Dear Marta,

An absorption band and an emission band of one defect fix both the phonon energy and the coupling strength of that defect. I show this on readings for an oxygen vacancy in HfO$_2$. The readings were made for the exercise and rounded as data are. No parameter of the vibrational model is given beforehand; the two we want are the effective phonon energy $\hbar\omega$ and the Huang--Rhys factor $S$.

\section*{The readings}

\begin{center}
\begin{tabular}{lll}
Quantity & Temperature & Reading \\
\hline
Absorption centroid $E_a$ & 100 K & 3.94 eV \\
Emission centroid $E_e$ & 100 K & 1.56 eV \\
Rms width $\sigma_1$ of absorption & 100 K & 0.289 eV \\
Rms width $\sigma_2$ of absorption & 500 K & 0.352 eV
\end{tabular}
\end{center}

Each centroid has a standard uncertainty $u_E$ of 0.01 eV and each width a standard uncertainty $u_\sigma$ of 0.003 eV, rounding included. The four errors are taken as independent. The width is the square root of the second central moment, not the full width at half maximum. The instrumental width has been removed. The absorption coefficient has been divided by the photon energy and the emitted photon rate per energy interval by its cube, so that with a constant refractive index both bands are proportional to the vibrational line shape.

\section*{From displaced oscillators to the line shape}

The premises are these. The vacancy has a lower and an upper electronic state, coupled to one harmonic mode. The mode has the same frequency in both states, and its minimum is displaced between them. The electronic matrix element does not depend on the nuclear positions, and the vibration is in thermal equilibrium before the transition. Both $\omega$ and $S$ are independent of temperature.

Let $N=a^\dagger a$ count the quanta in the starting state, and let $D(\alpha)=\exp(\alpha a^\dagger-\alpha^* a)$. The overlap of the starting level $m$ with the final level $m'$ is $\langle m'|D(\sqrt S)|m\rangle$. With this convention the final-state energy at the starting minimum lies $S\hbar\omega$ above the final minimum. I call $p=m'-m$ the net number of emitted phonons and $W_p$ its thermal probability. Its characteristic function is
\begin{equation}
\chi(\theta)=\sum_p W_p e^{ip\theta}
=\left\langle D(-\sqrt S)\,e^{i\theta N}D(\sqrt S)\,e^{-i\theta N}\right\rangle .
\end{equation}
The phase operators turn $D(\sqrt S)$ into $D(\sqrt S e^{i\theta})$. The product of the two displacements is then $e^{iS\sin\theta}D(\eta)$ with $\eta=\sqrt S(e^{i\theta}-1)$. For a thermal oscillator $\langle D(\eta)\rangle=\exp[-|\eta|^2(n+\tfrac12)]$, where $n=1/(e^{\hbar\omega/kT}-1)$. Since $|\eta|^2=2S(1-\cos\theta)$,
\begin{equation}
\chi(\theta)=\exp\!\left[S(n+1)(e^{i\theta}-1)+Sn(e^{-i\theta}-1)\right].
\label{eq:chi}
\end{equation}
The expansion $e^{z(t+1/t)/2}=\sum_p I_p(z)t^p$, with $z=2S\sqrt{n(n+1)}$ and $t=e^{i\theta}\sqrt{(n+1)/n}$, gives the weights:
\begin{equation}
W_p=e^{-S(2n+1)}\left(\frac{n+1}{n}\right)^{p/2}
I_p\!\left(2S\sqrt{n(n+1)}\right).
\label{eq:W}
\end{equation}
They sum to one because $\chi(0)=1$. Because $I_{-p}=I_p$, they also satisfy $W_p/W_{-p}=[(n+1)/n]^p=e^{p\hbar\omega/kT}$, which is detailed balance between emitting and absorbing $p$ quanta.

The logarithm of (\ref{eq:chi}) gives the cumulants of $p$ without any sum over Bessel functions:
\begin{equation}
\kappa_k=S(n+1)+(-1)^kSn .
\label{eq:kappa}
\end{equation}
Odd cumulants equal $S$ and even ones equal $S(2n+1)$. The mean is therefore $S$, and the variance is $S\coth(\hbar\omega/2kT)$.

\section*{Turning the readings into parameters}

Let $E_0$ be the zero-phonon energy. A photon absorbed with net emission of $p$ phonons has energy $E_0+p\hbar\omega$; an emitted photon has energy $E_0-p\hbar\omega$. The centroids are thus $E_0\pm S\hbar\omega$, and
\begin{equation}
\lambda\equiv S\hbar\omega=\frac{E_a-E_e}{2},\qquad
E_0=\frac{E_a+E_e}{2}.
\label{eq:lambda}
\end{equation}
The readings give $\lambda=1.19$ eV and $E_0=2.75$ eV.

The centroids contain $S$ and $\hbar\omega$ as a product. The width contains another combination:
\begin{equation}
\sigma^2=S(\hbar\omega)^2\coth\frac{\hbar\omega}{2kT}
=\lambda\,\hbar\omega\coth\frac{\hbar\omega}{2kT}.
\label{eq:sigma}
\end{equation}
With $x=\hbar\omega/2kT$ this becomes
\begin{equation}
x\coth x=y,\qquad y=\frac{\sigma^2}{2\lambda kT}.
\label{eq:root}
\end{equation}
The left side has the derivative $(\sinh x\cosh x-x)/\sinh^2x$, which is positive for $x>0$. It rises from 1 without bound, so there is one solution if $y>1$ and none otherwise. The premises thus imply $\sigma^2>2\lambda kT$ for the true values of $\sigma$ and $\lambda$, which the readings give within their errors.

At 100 K the readings give $y=4.07$ and the root $x=4.07$. Hence
\begin{equation}
\hbar\omega=2kTx=70.1\ \mathrm{meV},\qquad
S=\frac{\lambda}{\hbar\omega}=17.0.
\end{equation}
In the cold limit, $\coth x\to1$ and the inversion reduces to $\hbar\omega=\sigma^2/\lambda$ and $S=\lambda^2/\sigma^2$.

\section*{How the errors carry through}

Write $r_\lambda=u_\lambda/\lambda$ and $r_\sigma=u_\sigma/\sigma$ for the relative uncertainties. From (\ref{eq:lambda}), $u_\lambda=u_E/\sqrt2$. The uncertainty of $E_0$ has the same size, and because the centroids have equal independent errors, the errors of $\lambda$ and $E_0$ are uncorrelated.

Logarithmic differentiation of (\ref{eq:root}) at fixed temperature gives
\begin{equation}
d\ln\hbar\omega=g\,(2\,d\ln\sigma-d\ln\lambda),\qquad
g=\left(1-\frac{2x}{\sinh2x}\right)^{-1}.
\label{eq:g}
\end{equation}
The factor $g$ tells how strongly an error in $y$ is amplified. Since $S=\lambda/\hbar\omega$,
\begin{equation}
d\ln S=(1+g)\,d\ln\lambda-2g\,d\ln\sigma .
\end{equation}
To first order in the errors the relative variances are
\begin{equation}
\left(\frac{u_{\hbar\omega}}{\hbar\omega}\right)^2=g^2(4r_\sigma^2+r_\lambda^2),\qquad
\left(\frac{u_S}{S}\right)^2=4g^2r_\sigma^2+(1+g)^2r_\lambda^2 ,
\end{equation}
and the covariance is
\begin{equation}
\mathrm{cov}(\ln\hbar\omega,\ln S)=-4g^2r_\sigma^2-g(1+g)r_\lambda^2 .
\label{eq:cov}
\end{equation}

For the cold reading $g=1.00$. The phonon energy is then 70.1 meV with a standard uncertainty of 1.5 meV, and $S$ is 17.0 with a standard uncertainty of 0.4. Their correlation coefficient is $-0.97$: a width read too large raises $\hbar\omega$ and lowers $S$. Please keep this coefficient with the two values. Adding both relative variances and twice the covariance returns $r_\lambda^2$, as it must, since the product $S\hbar\omega$ is $\lambda$.

\section*{What the warm reading adds}

The width at 500 K was not used above, so it can test the model. With the same $\lambda$, equation (\ref{eq:root}) gives $\hbar\omega=69.6$ meV. Now $g=3.02$, and the uncertainty grows to 3.8 meV although the width itself has a smaller relative error than before.

The two phonon energies share the error of $\lambda$, so their variances may not simply be added. The difference of their logarithms has the variance
\begin{equation}
4g_1^2r_{\sigma1}^2+4g_2^2r_{\sigma2}^2+(g_1-g_2)^2r_\lambda^2 ,
\end{equation}
where 1 and 2 denote the cold and the warm reading. The logarithms differ by 0.0085, against a standard deviation of 0.057. The readings agree with one temperature-independent pair of parameters, and I keep the cold pair because its phonon energy has the smaller uncertainty.

The loss of information on heating follows from (\ref{eq:g}). For small $x$, $2x/\sinh2x\to1-2x^2/3$, so $g\to3/(2x^2)$, which grows as $T^2$. In the same limit $\sigma^2\to2\lambda kT$, and the phonon energy drops out of the leading term. A hot band measures $\lambda$ a second time; a cold band separates $S$ from $\hbar\omega$.

\section*{The Gaussian limit and a test of the single mode}

Divide $p-S$ by its standard deviation $\sqrt{S(2n+1)}$. By (\ref{eq:kappa}) the cumulant of order $k\ge3$ of the scaled variable is at most $[S(2n+1)]^{1-k/2}$, which vanishes as $S$ grows. The distribution of the scaled variable therefore tends to a Gaussian. In energy, its mean is $\lambda$ and its variance is (\ref{eq:sigma}). The inversion above did not need this limit, since the moments hold for any $S$.

The first departure from the Gaussian is the skewness
\begin{equation}
\gamma=\frac{S(\hbar\omega)^3}{\sigma^3}=\frac{\lambda(\hbar\omega)^2}{\sigma^3}.
\end{equation}
For the cold band it is 0.243. Equation (\ref{eq:g}) gives $d\ln\gamma=(1-2g)\,d\ln\lambda+(4g-3)\,d\ln\sigma$, hence an uncertainty of 0.003. The third moment is positive in absorption, and in emission it has the opposite sign because the photon energy falls as $p$ rises.

You can use $\gamma$ to test the assumption of a single mode. For several independent modes the cumulants add. At zero temperature the first three moments involve $\sum_iS_i\omega_i$, $\sum_iS_i\omega_i^2$ and $\sum_iS_i\omega_i^3$. The Cauchy--Schwarz inequality gives
\begin{equation}
\Big(\sum_iS_i\omega_i^2\Big)^2\le
\Big(\sum_iS_i\omega_i\Big)\Big(\sum_iS_i\omega_i^3\Big),
\end{equation}
with equality when all coupled modes have one frequency. At zero temperature a spread of frequencies thus makes the skewness larger than the single-mode value computed from the same $\lambda$ and $\sigma$.

\section*{The cold limit and capture without light}

When $n\to0$, $I_p(z)\to(z/2)^p/p!$ for $p\ge0$. The factors of $n$ in (\ref{eq:W}) cancel, and the weights become Poissonian:
\begin{equation}
W_p\to e^{-S}\frac{S^p}{p!}\quad(p\ge0),\qquad W_p\to0\quad(p<0).
\end{equation}
The zero-phonon weight is $e^{-S}$, which for the inferred $S$ lies 7.4 decades below one.

Now let the electron pass from the upper to the lower state without emitting a photon. By Fermi's golden rule with a constant electronic coupling, the rate is proportional to the line shape at the energy $E_0$ that the phonons must take up. This corresponds to $p_0=E_0/\hbar\omega=39.2$ quanta. For a smooth envelope I spread each phonon line over an interval $\hbar\omega$ and replace $p!$ by $\Gamma(p+1)$. Stirling's formula then gives, at zero temperature and large $p_0$,
\begin{equation}
F(E_0)\simeq\frac{e^{-A}}{\sqrt{2\pi E_0\hbar\omega}},\qquad
A=\frac{E_0\ln(E_0/\lambda)-E_0+\lambda}{\hbar\omega}.
\label{eq:gap}
\end{equation}
This is the energy gap law. Beyond $p=S$ the weight falls with every further quantum, since $W_{p+1}/W_p=S/(p+1)$. Here $A=10.6$.

A Gaussian with the same mean and variance would have the exponent $A_G=(E_0-\lambda)^2/(2\lambda\hbar\omega)$. Put $v=E_0/\lambda$. Then $A=S(v\ln v-v+1)$ and $A_G=S(v-1)^2/2$. Both vanish at $v=1$, and for $v>1$ the slope of the first is smaller because $\ln v<v-1$. So $A<A_G$ whenever $E_0>\lambda$. For our vacancy $A_G=14.6$, and the envelope (\ref{eq:gap}) exceeds the Gaussian by a factor $e^{A_G-A}\sqrt{\lambda/E_0}=35$. The Gaussian limit describes the centre of the band; this transition lies in its tail.

Replacing the envelope (\ref{eq:gap}) by a Gaussian with the same mean and variance changes little near $\lambda$ but much at $E_0$. The plot shows both at zero temperature against the energy $E$ that the phonons take up, with $\lambda=1.19$ eV and $\hbar\omega=70.1$ meV held fixed. The two curves nearly coincide around the maximum, and towards $E_0$ the Gaussian drops further and further below the envelope.

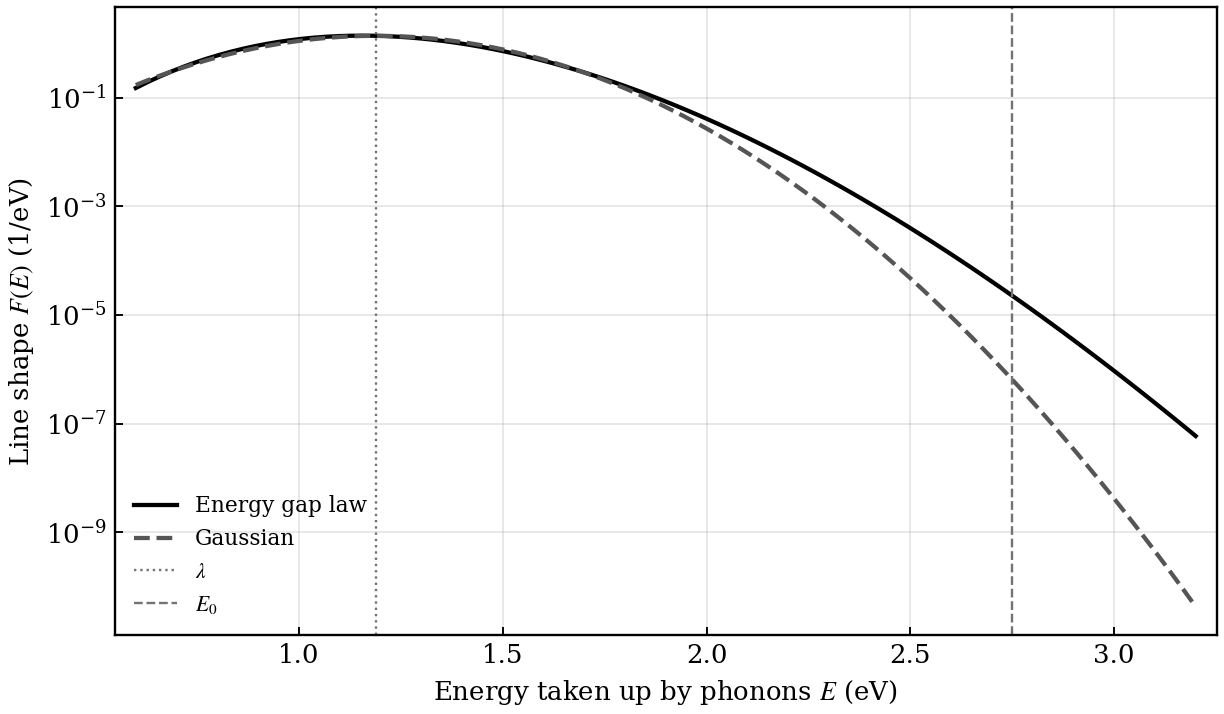

The errors must be carried to $F$ through the readings. With (\ref{eq:g}), the derivatives of $\ln F$ are
\begin{align}
\frac{\partial\ln F}{\partial\ln\sigma}&=2g\left(A-\tfrac12\right),\\
\frac{\partial\ln F}{\partial\ln\lambda}&=\frac{E_0-\lambda}{\hbar\omega}-g\left(A-\tfrac12\right),\\
\frac{\partial\ln F}{\partial E_0}&=-\frac{\ln(E_0/\lambda)}{\hbar\omega}-\frac1{2E_0}.
\end{align}
The three sources are uncorrelated, so their contributions add in quadrature. The result is an uncertainty of 0.24 in $\ln F$, or a factor of 1.27 either way. If $S$ and $\hbar\omega$ were treated as independent, the same calculation would give 0.89. The correlation in (\ref{eq:cov}) removes most of that apparent error, because the readings fix the product $S\hbar\omega$ more tightly than either factor.

For the capture estimate, then, use $\hbar\omega=70.1\pm1.5$ meV and $S=17.0\pm0.4$ with their correlation of $-0.97$, and take the weight at $E_0$ from (\ref{eq:gap}).

Yours,

Henrik